# Which average of the component sputter yields gives the etch rate of an alloy?

I am ion milling a Co₂₀Fe₆₀B₂₀ free layer with 200 eV Ar⁺ ions and want to calculate its etch rate from a sputter yield $Y_i$ for each element. My first attempt was to weight the yields with the bulk atomic fractions, $\sum_i c_iY_i$. But if one element is ejected more easily than another, the surface cannot keep the bulk composition, and then my weights are wrong. What composition does the surface settle to, what is the total yield then, and does a thin film get there before it is used up?

## Answer

In the model below, your average is the yield at the instant the beam is switched on. The surface fractions then relax to values proportional to $c_i/Y_i$, and the total yield falls to the weighted harmonic mean $1/\sum_i(c_i/Y_i)$. Both results follow from counting atoms in the surface layer.

### 1. Premises

All fractions are atomic fractions, and all yields are in atoms per incident ion.

1. **Beam.** A constant flux $J$ of ions, counted per unit area and time, strikes a flat, laterally uniform film at fixed energy and normal incidence.
2. **Film.** The film has initial thickness $h$ and contains $m$ components with bulk fractions $c_i>0$, where $\sum_i c_i=1$. Its atomic number density $n$ is independent of composition.
3. **Surface layer.** Atoms are ejected from a well-mixed layer of constant thickness $\delta<h$, which holds $N=n\delta$ atoms per unit area. Its fractions are $x_i(t)$, with $x_i(0)=c_i$. The material below it keeps the bulk composition.
4. **Linear emission.** One ion ejects on average $Y_ix_i$ atoms of component $i$. This *partial yield* is proportional to the surface fraction. The coefficient $Y_i>0$, the *component yield*, is a constant for the given alloy and beam.
5. **No other transport.** There is no redeposition, chemical reaction, retained argon, segregation or diffusion across the lower boundary of the layer.

By premise 4 the total yield is

$$Y=\sum_i Y_ix_i . \tag{1}$$

The film loses $JY$ atoms per unit area and time, so the etched depth $z$ grows at the rate

$$\frac{dz}{dt}=\frac{JY}{n}. \tag{2}$$

Premise 3 requires bulk alloy beneath the mixed layer, so the derivation holds for $z\le h-\delta$.

### 2. The atom balance

In a time $dt$ the layer loses $JY_ix_i\,dt$ atoms of component $i$ per unit area, and $JY\,dt$ atoms in all. Because $N$ is constant, its lower boundary must advance into the film far enough to take in $JY\,dt$ new atoms. These have the bulk composition, so $c_iJY\,dt$ of them belong to component $i$. Gain minus loss gives

$$N\frac{dx_i}{dt}=J\,(c_iY-Y_ix_i).$$

Define $\tau=Jt/N$, the number of ions received per atom of the layer. Then

$$\frac{dx_i}{d\tau}=c_i\sum_jY_jx_j-Y_ix_i . \tag{3}$$

Summing over $i$ gives $Y-Y=0$ on the right, so $\sum_ix_i=1$ is preserved.

### 3. The steady state

Label steady values with "ss". Setting the left side of (3) to zero gives

$$Y_i\,x_i^{\rm ss}=c_i\,Y_{\rm ss}. \tag{4}$$

The share of component $i$ in the sputtered flux is $Y_ix_i/Y$, so (4) says that **in the steady state the sputtered flux has the bulk composition**.

Divide (4) by $Y_i$, sum over $i$ and use the normalisation:

$$1=\sum_i x_i^{\rm ss}=Y_{\rm ss}\sum_i\frac{c_i}{Y_i}.$$

Solving for $Y_{\rm ss}$ and putting it back into (4) gives

$$\boxed{\;Y_{\rm ss}=\frac{1}{\sum_j c_j/Y_j},\qquad x_i^{\rm ss}=\frac{c_i/Y_i}{\sum_j c_j/Y_j}\;} \tag{5}$$

Any normalised steady state must have this form, so it is unique. Conversely, inserting these fractions in (1) returns $Y_{\rm ss}\sum_ic_i=Y_{\rm ss}$, so they do make the right side of (3) vanish.

Three consequences follow from (5):

- The steady yield and composition are independent of $J$, $n$ and $\delta$.
- Since $x_i^{\rm ss}/c_i=Y_{\rm ss}/Y_i$, a component is enriched at the surface if $Y_i<Y_{\rm ss}$ and depleted if $Y_i>Y_{\rm ss}$.
- Every term of the sum is positive, so $Y_{\rm ss}\le Y_i/c_i$ for each $i$. A single component with a small enough yield therefore limits the removal of the whole alloy.

### 4. Comparison with your average

At $t=0$ the surface has the bulk composition, and (1) gives $Y_{\rm ini}=\sum_ic_iY_i$. Its ratio to the steady yield is

$$\frac{Y_{\rm ini}}{Y_{\rm ss}}=\sum_{i,j}c_ic_j\frac{Y_i}{Y_j}.$$

Subtract $1=\sum_{i,j}c_ic_j$. The terms with $i=j$ cancel, and each remaining pair contributes $c_ic_j(Y_i/Y_j+Y_j/Y_i-2)$. Over a common denominator this is

$$\frac{Y_{\rm ini}}{Y_{\rm ss}}-1=\sum_{i<j}c_ic_j\frac{(Y_i-Y_j)^2}{Y_iY_j}\ \ge 0. \tag{6}$$

Your average thus overestimates the steady yield unless all component yields are equal.

### 5. The approach to the steady state

If two components have the same yield, (3) shows that $x_i/c_i-x_j/c_j$ starts at zero and stays there, and that $x_i+x_j$ behaves as one component with bulk fraction $c_i+c_j$. We can therefore merge such components and take $Y_1<Y_2<\dots<Y_m$, with $m\ge2$.

Equation (3) is linear, so the deviation $x_i-x_i^{\rm ss}$ obeys it too, and the entries of this deviation sum to zero. To find its decaying modes, define

$$f(\lambda)=\sum_i\frac{c_i}{Y_i-\lambda},\qquad f'(\lambda)=\sum_i\frac{c_i}{(Y_i-\lambda)^2}>0. \tag{7}$$

Between neighbouring yields $Y_k$ and $Y_{k+1}$, the function $f$ rises monotonically from $-\infty$ to $+\infty$. It therefore has one root $\lambda_k$ in each of these $m-1$ intervals, and every such root is positive.

For each root put $v_i^{(k)}=c_i/(Y_i-\lambda_k)$. Then

$$\sum_iv_i^{(k)}=f(\lambda_k)=0,\qquad \sum_iY_iv_i^{(k)}=1+\lambda_kf(\lambda_k)=1 .$$

Inserting $v^{(k)}$ in the right side of (3) gives $c_i-Y_iv_i^{(k)}=-\lambda_kv_i^{(k)}$. Hence $v^{(k)}e^{-\lambda_k\tau}$ is a solution.

To fit the initial condition, use the scalar product $\langle p,q\rangle=\sum_iY_ip_iq_i/c_i$. Partial fractions give, for $k\ne l$,

$$\langle v^{(k)},v^{(l)}\rangle=\frac{\lambda_kf(\lambda_k)-\lambda_lf(\lambda_l)}{\lambda_k-\lambda_l}=0,$$

while $\langle v^{(k)},v^{(k)}\rangle=f(\lambda_k)+\lambda_kf'(\lambda_k)=\lambda_kf'(\lambda_k)$. The $m-1$ modes are orthogonal and nonzero, so they span the space of deviations with zero sum.

The initial deviation is $c-x^{\rm ss}$. The two sums found above give $\langle v^{(k)},c\rangle=1$ and, with (4), $\langle v^{(k)},x^{\rm ss}\rangle=0$. The amplitude of mode $k$ is therefore

$$a_k=\frac{1}{\lambda_kf'(\lambda_k)}>0. \tag{8}$$

Adding the modes and applying (1) gives the full solution:

$$x_i(\tau)=x_i^{\rm ss}+\sum_k\frac{a_kc_i}{Y_i-\lambda_k}\,e^{-\lambda_k\tau},\qquad Y(\tau)=Y_{\rm ss}+\sum_ka_ke^{-\lambda_k\tau}. \tag{9}$$

All $\lambda_k$ and $a_k$ are positive. The composition therefore tends to (5), and the yield falls monotonically from $Y_{\rm ini}$ towards $Y_{\rm ss}$. The longest relaxation time is $t_1=N/(J\lambda_1)$. In that time, etching at the steady rate removes a depth $\ell=\delta\,Y_{\rm ss}/\lambda_1$.

Equation (2) can be written $dz/d\tau=\delta\,Y$, and integrating it with (9) gives

$$\frac{z}{\delta}=Y_{\rm ss}\,\tau+\sum_k\frac{a_k}{\lambda_k}\left(1-e^{-\lambda_k\tau}\right). \tag{10}$$

Because $Y$ lies between its initial and steady values, the time needed to remove a depth $z$ lies between $nz/(JY_{\rm ini})$ and $nz/(JY_{\rm ss})$.

### 6. Numerical illustration

Take a model Co₂₀Fe₆₀B₂₀ free layer with $h$ = 2 nm under 200 eV Ar⁺ ions at a current density of 0.5 mA/cm². Dividing by the elementary charge gives $J$ = 31.2 ions per nm² per second.

Assume component yields at this energy of 0.5 for Co, 0.4 for Fe and 0.15 for B. Assume also a density of 90 atoms per nm³ and a mixed layer with $\delta$ = 0.5 nm. These five values are model parameters, and the results that follow belong to the model.

The sum $\sum_ic_i/Y_i$ equals 3.23, so (5) gives the steady yield

**$Y_{\rm ss}$ = 0.309 atoms per ion**

and these compositions:

| Component | Bulk fraction $c_i$ | Assumed $Y_i$ | Initial share of sputtered flux | Steady surface fraction | Steady share of sputtered flux |
|---|---|---|---|---|---|
| Co | 0.2 | 0.5 | 0.270 | 0.124 | 0.200 |
| Fe | 0.6 | 0.4 | 0.649 | 0.464 | 0.600 |
| B | 0.2 | 0.15 | 0.081 | 0.412 | 0.200 |

Boron, with the lowest assumed yield, is enriched by a factor of 2.06, while cobalt and iron are depleted. Your average is $Y_{\rm ini}$ = 0.370, which is 19.6% above the steady yield. By (2), the etch rate starts at 0.128 nm/s and falls towards 0.107 nm/s.

For three components, clearing the denominators in $f(\lambda)=0$ gives

$$\lambda^2-(Y_{\rm Co}+Y_{\rm Fe}+Y_{\rm B}-Y_{\rm ini})\,\lambda+\frac{Y_{\rm Co}Y_{\rm Fe}Y_{\rm B}}{Y_{\rm ss}}=0 .$$

Its roots are $\lambda_1$ = 0.204 and $\lambda_2$ = 0.476, and (8) gives $a_1$ = 0.0562 and $a_2$ = 0.00453. The longest relaxation time is $t_1$ = 7.08 s, corresponding to $\ell$ = 0.759 nm.

The mixed layer reaches the bottom of the film at $z=h-\delta$ = 1.5 nm. Solving (10) for this depth gives $\tau$ = 8.92, or a time of 12.9 s. This lies between the 11.7 s obtained from your average and the 14.0 s obtained from the steady yield.

At that moment (9) gives a boron surface fraction of 0.378, which is 84% of the way from the bulk value to the steady value. The total yield has fallen to 0.318, which is 3.0% above $Y_{\rm ss}$.

The plot below shows the total yield (9) against time for the assumed component yields, with $J$ = 31.2 ions per nm² per second, $n$ = 90 atoms per nm³ and $\delta$ = 0.5 nm. The yield starts at your average $Y_{\rm ini}$ and falls monotonically towards the harmonic mean $Y_{\rm ss}$, which it has not quite reached when the mixed layer meets the bottom of the 2 nm film at 12.9 s (vertical line). Beyond that line the curve applies only to a thicker film.

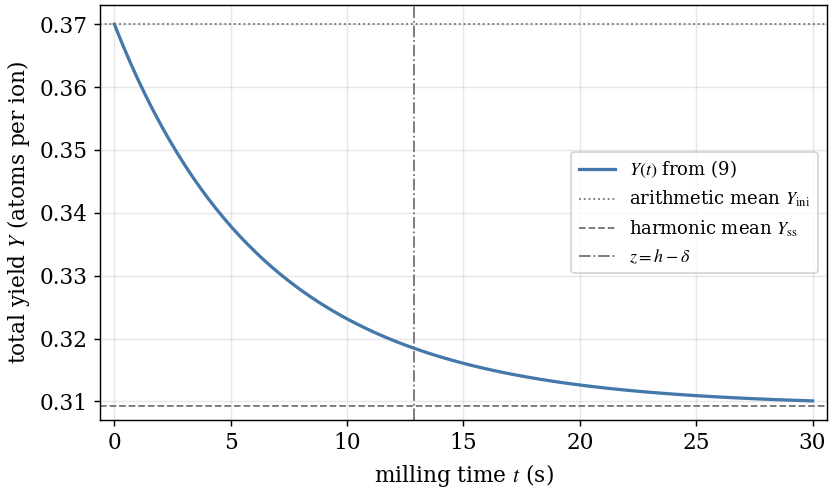

